Dear colleague,

The six values below fix six parameters of a vibronic model of the cyclooctatetraene anion, which I take as a ring with a $^2E_{2u}$ state at the regular octagon ($D_{8h}$). They are made for this exercise and rounded as data are, so what follows from them belongs to the model. Energies are divided by $hc$, and the errors are independent standard deviations. I read the values as properties of the adiabatic potential sheets: the wavenumbers are harmonic, and the barrier contains no zero-point energy. The minima are taken to have alternating bond lengths and equal angles.

| Quantity | Value / cm⁻¹ |
|---|---|
| Vertical gap between the sheets at a minimum, $\Delta$ | 9600 ± 200 |
| Barrier between the minima, $B$ | 1900 ± 100 |
| Bond-alternation mode at a minimum, $\nu_1$ | 1600 ± 10 |
| Angle-alternation mode at a minimum, $\nu_2$ | 620 ± 5 |
| Lower member of a pair split at a minimum, $\nu_a$ | 1380 ± 3 |
| Upper member of that pair, $\nu_b$ | 1460 ± 3 |

The pair belongs to one degenerate mode of the octagon, whose species we must also find.

**What symmetry allows**

Take the group $D_n$, with $\theta=2\pi/n$, and a state $E_k$ with $0<k<n/2$, without spin-orbit coupling. Its two complex conjugate components obey $\hat C_n|\pm\rangle=e^{\mp ik\theta}|\pm\rangle$ and are exchanged by a twofold axis $C_2'$. Time reversal makes the diagonal elements of the potential matrix equal. With $U$ for these and $W=\langle-|H|+\rangle$, the sheets are $U\pm|W|$.

A mode can couple linearly if its species occurs in the symmetric square of $E_k$. Of the three symmetric products of the components, the mixed one is totally symmetric, and the two squares gain the phases $e^{\mp2ik\theta}$. Hence

$$[E_k^2]=A_1+E_{2k},$$

with $2k$ replaced by $n-2k$ when it exceeds $n/2$. For $n=4k$ both squares change sign under $\hat C_n$. Their sum is even and their difference odd under $C_2'$, so that

$$[E_k^2]=A_1+B_1+B_2\qquad(n=4k).$$

Our case is $n=8$, $k=2$, and $[E_{2u}^2]=A_{1g}+B_{1g}+B_{2g}$: no degenerate mode couples linearly. I put the $C_2'$ axes through bond midpoints. Bond alternation $s_1$ is then $b_{1g}$, and angle alternation $s_2$ is $b_{2g}$.

For an $e_m$ mode write $Q_\pm=x\pm iy=\rho e^{\pm i\varphi}$, where the rotation multiplies $Q_\pm$ by $e^{\pm im\theta}$ and $C_2'$ reverses $y$. Rotating nuclei and electrons together gives $H(C_nQ)=\hat C_nH(Q)\hat C_n^\dagger$, so $U$ is invariant and $W$ gains the factor $e^{2ik\theta}$. The monomial $Q_+^pQ_-^q$ gains $e^{i(p-q)m\theta}$. It therefore enters $W$ only if

$$(p-q)\,m\equiv2k\pmod n,$$

and $U$ only if $(p-q)m\equiv0\pmod n$. The smallest allowed $|p-q|$ is the lowest degree. For our state:

| Mode | Condition for $W$ | Lowest degree $l$ in $W$ | Lowest degree depending on $\varphi$ in $U$ |
|---|---|---|---|
| $e_1$, $e_3$ | $p-q\equiv4\pmod 8$ | 4 | 8 |
| $e_2$ | $p-q\equiv2\pmod 4$ | 2 | 4 |

These degrees are even, so inversion admits them for both parities. Both $Q_+^l$ and $Q_-^l$ are allowed, with coefficients $a$ and $b$ that are real because $C_2'$ turns $W$ into $W^*$. For such a mode alone, at lowest degree,

$$|W|^2=\rho^{2l}\,(a^2+b^2+2ab\cos2l\varphi).$$

For $ab\ne0$ the sheets are thus warped at second order along $e_2$ and at fourth order along $e_1$ and $e_3$.

**The model and its observables**

I keep $s_1$, $s_2$ and one pair $(x,y)$, with terms through second degree. The coordinates are dimensionless, each with kinetic energy $\tfrac12wP^2$, where $P$ is its dimensionless momentum. A curvature $\kappa$ then gives the wavenumber $\sqrt{w\kappa}$.

The product $s_1s_2$ is invariant under $C_8$ and odd under $C_2'$, so it enters neither $W$ nor $U$. The products $s_iQ_\pm$ drop out because their phases under $C_8$ differ from $\pm1$. A splitting of the pair then needs a quadratic term in $W$, and the table identifies your pair as $e_2$. The model is

$$U=\tfrac12w_1s_1^2+\tfrac12w_2s_2^2+\tfrac12w_e(x^2+y^2),$$

$$W=g_1s_1+\tfrac12c_1(x^2-y^2)+i\,(g_2s_2+c_2xy).$$

I choose the senses of $s_1$ and $s_2$ to make $g_1,g_2>0$, and assume $|c_1|,|c_2|<w_e$. By the triangle inequality, displacing the pair raises the lower sheet $V=U-|W|$ by at least $\tfrac12(w_e-\max|c_i|)\rho^2$. The minima and the passes between them therefore lie at $x=y=0$.

There, put $\sqrt{w_1}\,s_1=R\cos\chi$, $\sqrt{w_2}\,s_2=R\sin\chi$ and define the stabilisation energies $E_i=g_i^2/(2w_i)$. Then

$$V=\tfrac12R^2-R\sqrt{2(E_1\cos^2\chi+E_2\sin^2\chi)},$$

whose minimum over $R$ is $-(E_1\cos^2\chi+E_2\sin^2\chi)$. Minima with alternating bonds mean $E_1>E_2$. They lie at $s_1=\pm g_1/w_1$, $s_2=0$, where $|W|=2E_1$. The saddles lie at $s_1=0$, $s_2=\pm g_2/w_2$, where $|W|=2E_2$.

Around the minimum with $s_1>0$, through second degree in the displacements,

$$|W|=g_1s_1+\frac{g_2^2s_2^2}{4E_1}+\tfrac12c_1(x^2-y^2).$$

The curvatures of $V$ are $w_1$, $w_2(1-E_2/E_1)$ and $w_e\mp c_1$. The observables are therefore

$$\Delta=4E_1,\qquad B=E_1-E_2,\qquad\nu_1=w_1,$$

$$\nu_2^2=w_2^2\,(1-E_2/E_1),\qquad\nu_{a,b}^2=w_e(w_e\mp|c_1|).$$

**Inversion**

Solving for the parameters gives

$$E_1=\frac\Delta4,\qquad E_2=\frac\Delta4-B,\qquad w_1=\nu_1,\qquad w_2=\nu_2\sqrt{\frac{\Delta}{4B}},$$

$$g_i=\sqrt{2w_iE_i},\qquad w_e=\sqrt{\frac{\nu_a^2+\nu_b^2}{2}},\qquad|c_1|=\frac{\nu_b^2-\nu_a^2}{2w_e}.$$

A solution with $E_1>E_2>0$ requires $0<B<\Delta/4$, which your values satisfy. The sign of $c_1$ stays open, since the data do not say whether $x$ or $y$ is the softer component.

The lower sheet falls by $E_1$ = 2400 cm⁻¹ along bond alternation but only by $E_2$ = 500 cm⁻¹ along angle alternation, where its dips are the saddles, and the difference is the barrier $B$. I have drawn both sheets $U\pm|W|$ with the parameters just found, along $s_1$ at $s_2=0$ and along $s_2$ at $s_1=0$, keeping $x=y=0$. They meet at the regular octagon and lie $\Delta$ apart at the minimum $s_1=g_1/w_1$.

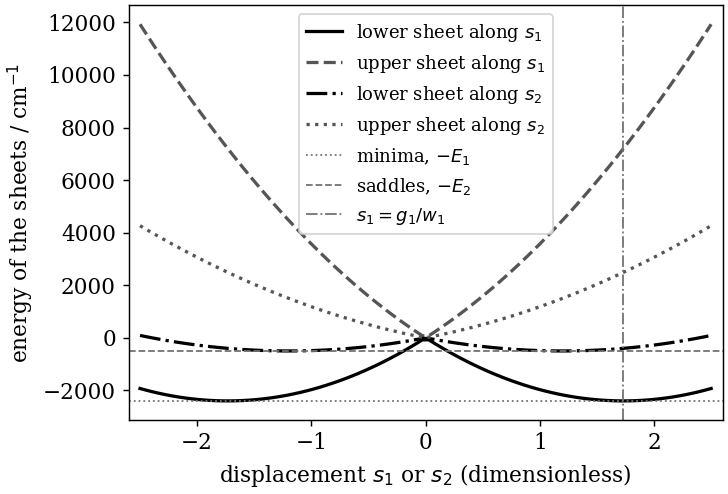

**How the errors carry through**

I propagate errors to first order and add independent contributions in quadrature. With $r=E_1/E_2$, here 4.80, differentiation gives

$$\delta E_1=\tfrac14\delta\Delta,\qquad\delta E_2=\tfrac14\delta\Delta-\delta B,$$

$$\frac{\delta g_1}{g_1}=\frac12\left(\frac{\delta\nu_1}{\nu_1}+\frac{\delta\Delta}{\Delta}\right),\qquad\frac{\delta w_2}{w_2}=\frac{\delta\nu_2}{\nu_2}+\frac12\left(\frac{\delta\Delta}{\Delta}-\frac{\delta B}{B}\right).$$

Since $w_2$ and $E_2$ share the data $\Delta$ and $B$, their errors are correlated. I therefore insert both into $\delta g_2/g_2=\tfrac12(\delta w_2/w_2+\delta E_2/E_2)$ before squaring:

$$\frac{\delta g_2}{g_2}=\frac12\frac{\delta\nu_2}{\nu_2}+\frac{2r+1}{4}\frac{\delta\Delta}{\Delta}-\frac{2r-1}{4}\frac{\delta B}{B}.$$

The three terms contribute 0.4%, 5.5% and 11.3%, which combine to 12.6%. The barrier contributes most. Its weight grows with $r$ because $E_2$ is obtained as a difference.

For the pair, let $\eta=|c_1|/w_e$. Then

$$\delta w_e=\frac{\nu_a\,\delta\nu_a+\nu_b\,\delta\nu_b}{2w_e},\qquad\delta|c_1|=\frac{\nu_b}{w_e}\left(1-\frac\eta2\right)\delta\nu_b-\frac{\nu_a}{w_e}\left(1+\frac\eta2\right)\delta\nu_a.$$

With the common error $\sigma$ of the two lines and $\nu_{a,b}^2=w_e^2(1\mp\eta)$, the standard deviations are $\sigma/\sqrt2$ for $w_e$ and $\sigma\sqrt{2-3\eta^2/2}$ for $|c_1|$.

| Mode | Uncoupled wavenumber / cm⁻¹ | Coupling / cm⁻¹ | Stabilisation / cm⁻¹ |
|---|---|---|---|
| $b_{1g}$ | $w_1$ = 1600 ± 10 | $g_1$ = 2771 ± 30 | $E_1$ = 2400 ± 50 |
| $b_{2g}$ | $w_2$ = 697 ± 21 | $g_2$ = 835 ± 105 | $E_2$ = 500 ± 112 |
| $e_2$ | $w_e$ = 1420.6 ± 2.1 | $\lvert c_1\rvert$ = 80.0 ± 4.2 | none |

**What the saddle would add**

The model predicts a gap at the saddle of $\Delta'=4E_2=\Delta-4B$, or 2000 ± 447 cm⁻¹. If you determine it independently and use it in place of $B$, then $E_2=\Delta'/4$ and $w_2=\nu_2/\sqrt{1-\Delta'/\Delta}$, so that

$$\frac{\delta g_2}{g_2}=\frac12\frac{\delta\nu_2}{\nu_2}+\frac12\frac{\delta\Delta'}{\Delta'}+\frac{1}{4(r-1)}\left(\frac{\delta\Delta'}{\Delta'}-\frac{\delta\Delta}{\Delta}\right).$$

A reading at the predicted value, with the same absolute error as $\Delta$, would lower the error of $g_2$ to 5.7%.

The constant $c_2$ is absent from all six observables. At the saddle $W$ is imaginary, so $\pm c_2xy$ enters $|W|$ at second degree and splits the pair into $\sqrt{w_e(w_e\mp|c_2|)}$. If you send me these two wavenumbers, the formula for $|c_1|$ applied to them gives $|c_2|$, and their root mean square tests the model, for it must again equal $w_e$.